# Tunnelling freeze-out of metal contact charge: limits and scaling

## Model and dimensionless groups

I take two parallel metal plates of area $A$ in vacuum, each an equipotential. Their gap $z=z_0+vt$ grows at constant speed $v$ and stays small against $\sqrt A$, so the capacitance is $C=\varepsilon_0A/z$. The plate of lower work function carries $+Q$ and the other $-Q$. The contact potential difference $V_c>0$ is the difference of the work functions divided by the elementary charge. The Fermi levels coincide when $Q=CV_c$, and I start from that state at $z_0$.

I allow one path for charge, tunnelling, and take it as ohmic at every voltage reached. Its conductance is $G=G_0e^{-2\kappa z}$ with constant $G_0$ and $\kappa$. Then

$$\frac{dQ}{dt}=G\left(V_c-\frac QC\right).\tag{1}$$

Linearity makes the residual charge $Q_\infty$ proportional to $V_c$. The six quantities $Q_\infty/V_c$, $\varepsilon_0A$, $G_0$, $\kappa$, $v$ and $z_0$ contain three dimensions (capacitance, length, time), which leaves three groups. With

$$x=2\kappa z,\qquad y=\frac{Q}{2\kappa\varepsilon_0AV_c},\qquad \Lambda=\frac{G_0}{4\kappa^2\varepsilon_0Av},$$

the final value $y_\infty$ is a function of $\Lambda$ and $x_0=2\kappa z_0$, and (1) becomes

$$\frac{dy}{dx}=\Lambda e^{-x}(1-xy),\qquad y(x_0)=\frac1{x_0}.\tag{2}$$

## Solution and crossover speed

I count the relaxation times still to come:

$$N(x)=\int_t^\infty\frac GC\,dt'=\Lambda(1+x)e^{-x}.$$

The infinite upper limit carries the premise that $N$ falls far below one while $z\ll\sqrt A$ still holds. Equation (2) gives $d(ye^{-N})/dx=\Lambda e^{-x-N}$. With $N_0=N(x_0)$,

$$y_\infty=\frac{e^{-N_0}}{x_0}+\int_{x_0}^\infty\Lambda e^{-x-N}dx=\frac{e^{-N_0}}{x_0}+\int_0^{N_0}\frac{e^{-N}}{x(N)}\,dN.\tag{3}$$

The weights in the last form add to one, so $y_\infty$ is an average of $1/x$ along the path. I define an effective gap by $Q_\infty=\varepsilon_0AV_c/z_{\rm eff}$; it exceeds $z_0$. The initial charge keeps the weight $e^{-N_0}$, so I put the crossover between slow and fast separation at $N_0=1$:

$$N_0=\frac{v_c}{v},\qquad v_c=\frac{G_0(1+x_0)e^{-x_0}}{4\kappa^2\varepsilon_0A}.\tag{4}$$

## Slow separation

Let $\Lambda\to\infty$ at fixed $x_0$. The weight per unit $\ln N$ is $Ne^{-N}$, which peaks at $N=1$. I define the freeze-out gap $z_*=x_*/(2\kappa)$ by that point:

$$G_0e^{-2\kappa z_*}=\frac{4\kappa^2\varepsilon_0Av}{1+2\kappa z_*}\simeq\frac{2\kappa\varepsilon_0Av}{z_*}.\tag{5}$$

Because $N$ decreases monotonically, the first equality has one root beyond $z_0$ when $v<v_c$. The last form holds for $x_*\gg1$ and requires its outer root. It reads $G/C=2\kappa v$: the charge freezes when its relaxation rate drops to the rate at which the conductance decays. With $L=\ln\Lambda$, iteration of $x_*=L+\ln(1+x_*)$ gives

$$x_*=L+\ln L+\frac{1+\ln L}{L}+\dots$$

For the corrections I expand $1/x$ in $u=-\ln N$ about $u=0$. Since $dx/du=1+1/x$,

$$\frac{d}{du}\frac1x=-\frac{1+x}{x^3},\qquad \frac{d^2}{du^2}\frac1x=\frac{(1+x)(2x+3)}{x^5}.$$

The weight beyond $N_0$ vanishes faster than any power of $1/x_*$, so I use moments over all $N>0$. They are $\langle u\rangle=\gamma$ and $\langle u^2\rangle=\gamma^2+\pi^2/6$, with $\gamma$ Euler's constant. Hence

$$y_\infty=\frac1{x_*}-\frac{\gamma}{x_*^2}+\frac{\gamma^2-\gamma+\pi^2/6}{x_*^3}+O(x_*^{-4}),$$

and on inversion

$$2\kappa z_{\rm eff}=x_*+\gamma+\frac{\gamma-\pi^2/6}{x_*}+O(x_*^{-2}).\tag{6}$$

Thus $Q_\infty\simeq\varepsilon_0AV_c/z_*$, with leading relative correction $-\gamma/x_*$, and the speed enters through a logarithm.

Equating $G/C$ to the fractional rate of change of the capacitance, $v/z$, would give $\Lambda x_C^2e^{-x_C}=1$ instead. Its outer root obeys $x_C-x_*=\ln[x_C^2/(1+x_*)]\simeq\ln x_*$. It shares the leading term $L$ but overshoots the gap, because the conductance falls $x$ times faster, in relative terms, than the capacitance.

## Fast separation

For $N_0\ll1$ I expand in $\lambda=\Lambda e^{-x_0}=N_0/(1+x_0)$. Putting $s=x-x_0$ and $x_0y=1+\lambda w_1+\lambda^2w_2+\dots$ into (2) gives

$$w_1'=-se^{-s},\qquad w_2'=-(x_0+s)e^{-s}w_1,$$

with both functions zero at $s=0$. Then $w_1=(1+s)e^{-s}-1$ and $w_2(\infty)=(x_0+2)/4$, so

$$Q_\infty=\frac{\varepsilon_0AV_c}{z_0}\left[1-\lambda+\frac{x_0+2}{4}\lambda^2+O(\lambda^3)\right].\tag{7}$$

The charge saturates at its initial value, and the fraction lost falls as $1/v$.

## Large and small initial gaps

For $x_0\to\infty$ at fixed $N_0$, the path is $x=x_0+\ln(N_0/N)+O(1/x_0)$. Expanding $1/x$ in (3) and integrating by parts gives

$$x_0y_\infty=1-\frac{\operatorname{Ein}(N_0)}{x_0}+O(x_0^{-2}),\qquad \operatorname{Ein}(N_0)=\int_0^{N_0}\frac{1-e^{-N}}{N}\,dN.$$

This function tends to $N_0$ for small argument and to $\ln N_0+\gamma$ for large argument. It joins the saturated and logarithmic regimes across $v\sim v_c$.

For $x_0\to0$ at fixed $\Lambda$, I have $N_0=\Lambda(1-x_0^2/2+\dots)$ and

$$y_\infty=\frac{e^{-\Lambda}}{x_0}+J+O(x_0),\qquad J=\int_0^\infty\Lambda e^{-x-N}dx.$$

For $\Lambda\gg1$, $J\simeq1/x_*$. The initial charge then dominates below the exponentially small gap $x_0\simeq x_*e^{-\Lambda}$.

## Scaling exponents

I define $\sigma=\partial\ln Q_\infty/\partial\ln v$ and $\mu=-\partial\ln Q_\infty/\partial\ln z_0$. At fixed $N$, $\partial x/\partial\ln\Lambda=1+1/x$. When I differentiate (3), the terms from the change of $N_0$ cancel, leaving

$$\sigma=\frac1{y_\infty}\int_0^{N_0}\frac{1+x}{x^3}e^{-N}dN,\qquad \mu=\frac{e^{-N_0}}{x_0y_\infty}.\tag{8}$$

Since $(1+x)/x^2$ decreases with $x$, comparison with (3) bounds the speed exponent at every speed:

$$0<\sigma<\frac{1+x_0}{x_0^2}.\tag{9}$$

The other exponents follow from $Q_\infty=2\kappa\varepsilon_0AV_c\,y_\infty(\Lambda,x_0)$, and their limits from (6) and (7). Each row varies one parameter with the rest fixed.

| Parameter | Exponent of $Q_\infty$ | Slow | Fast |
|---|---|---|---|
| $v$ | $\sigma$ | $1/x_*+(1-\gamma)/x_*^2$ | $\lambda$ |
| $G_0$ | $-\sigma$ | $-1/x_*$ | $-\lambda$ |
| $A$ | $1+\sigma$ | $1+1/x_*$ | $1+\lambda$ |
| $z_0$ | $-\mu$ | $-x_*e^{-N_0}/x_0$ | $-1+x_0\lambda$ |
| $\kappa$ | $1+2\sigma-\mu$ | $1+2/x_*$ | $(x_0+2)\lambda$ |

If $G_0$ grows in proportion to $A$, then $\Lambda$ is fixed and $Q_\infty\propto A$.

## Laboratory separation against pick-and-place

My model is a square bond pad lifted from a flat metal tool. I assume a side of 100 µm, $V_c$ = 0.2 V, $\kappa$ = 10 nm⁻¹ and $z_0$ = 0.3 nm. I also assume two prefactors, $G_0$ = 10⁶ S for a strong contact and 100 S for a weak one. All numbers below belong to this model.

The laboratory speed is 1 µm/s and the pick-and-place speed is 1 m/s. From (4), $v_c$ is 490 m/s for the strong contact and 0.0490 m/s for the weak one. The last row below gives the voltage between the plates, $U=Q_\infty/C-V_c=V_c(z/z_{\rm eff}-1)$, at a gap of 1 µm.

| | Strong, laboratory | Strong, pick-and-place | Weak, laboratory | Weak, pick-and-place |
|---|---|---|---|---|
| $N_0$ | 4.90 × 10⁸ | 490 | 4.90 × 10⁴ | 0.0490 |
| $z_*$ (nm) | 1.37 | 0.644 | 0.889 | none beyond $z_0$ |
| $z_{\rm eff}$ (nm) | 1.40 | 0.668 | 0.915 | 0.302 |
| $Q_\infty$ (pC) | 12.7 | 26.5 | 19.4 | 58.6 |
| $\sigma$ | 0.0371 | 0.0812 | 0.0579 | 0.00685 |
| $U$ (V) | 143 | 299 | 218 | 662 |

The charges come from (3). Equation (6) reproduces the first three, and (7) the fourth, to within one part in a thousand. The bound (9) is 0.194.

The strong contact is in the slow regime at both speeds. A speed ratio of 1.0 × 10⁶ multiplies its charge by 2.09. Using $x_C$ as the effective gap would underestimate these two charges by 9.6 and 15 percent, respectively.

The weak contact passes through the crossover. Its charge rises by a factor of 3.03 and ends at 99.3 percent of the ceiling $\varepsilon_0AV_c/z_0$ = 59.0 pC.

The plot below shows $Q_\infty$ from (3) against speed for both contacts, with $A$, $V_c$, $\kappa$ and $z_0$ fixed at the values above and the four tabulated cases marked. Each charge grows slowly with $v$ below its own $v_c$ and saturates at the common ceiling above it. Because $G_0$ and $v$ enter only through $\Lambda$, the two curves have the same shape and are shifted in speed by the ratio of the prefactors, 1.0 × 10⁴.

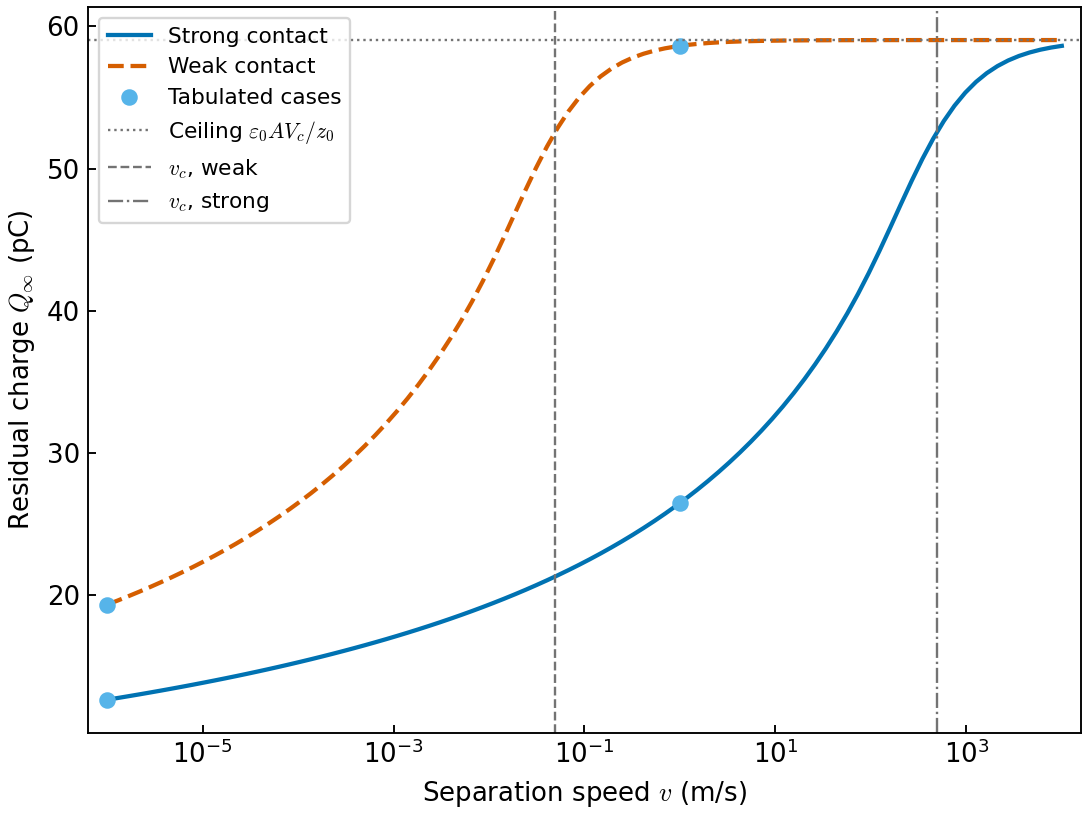

## Starting from rest

The last form of (3) follows from $dN=-(G/C)\,dt$, so it also holds for a varying speed. For uniform acceleration $a$ from rest, $v=\sqrt{as/\kappa}$. With $\lambda_a$ the value of $\lambda$ at speed $\sqrt{a/\kappa}$,

$$N=\lambda_a\int_s^\infty\frac{(x_0+s')e^{-s'}}{\sqrt{s'}}\,ds'=\lambda_a\left[\left(x_0+\tfrac12\right)\sqrt\pi\,\operatorname{erfc}\sqrt s+\sqrt s\,e^{-s}\right].$$

For the strong contact and an assumed $a$ = 10 m/s², $N=1$ falls at a gap of 1.12 nm, where the speed is 0.128 mm/s. Equation (3) gives 15.5 pC, which is 1.22 times the laboratory charge. Equation (6), evaluated at that local speed, differs from this charge by 0.2 percent.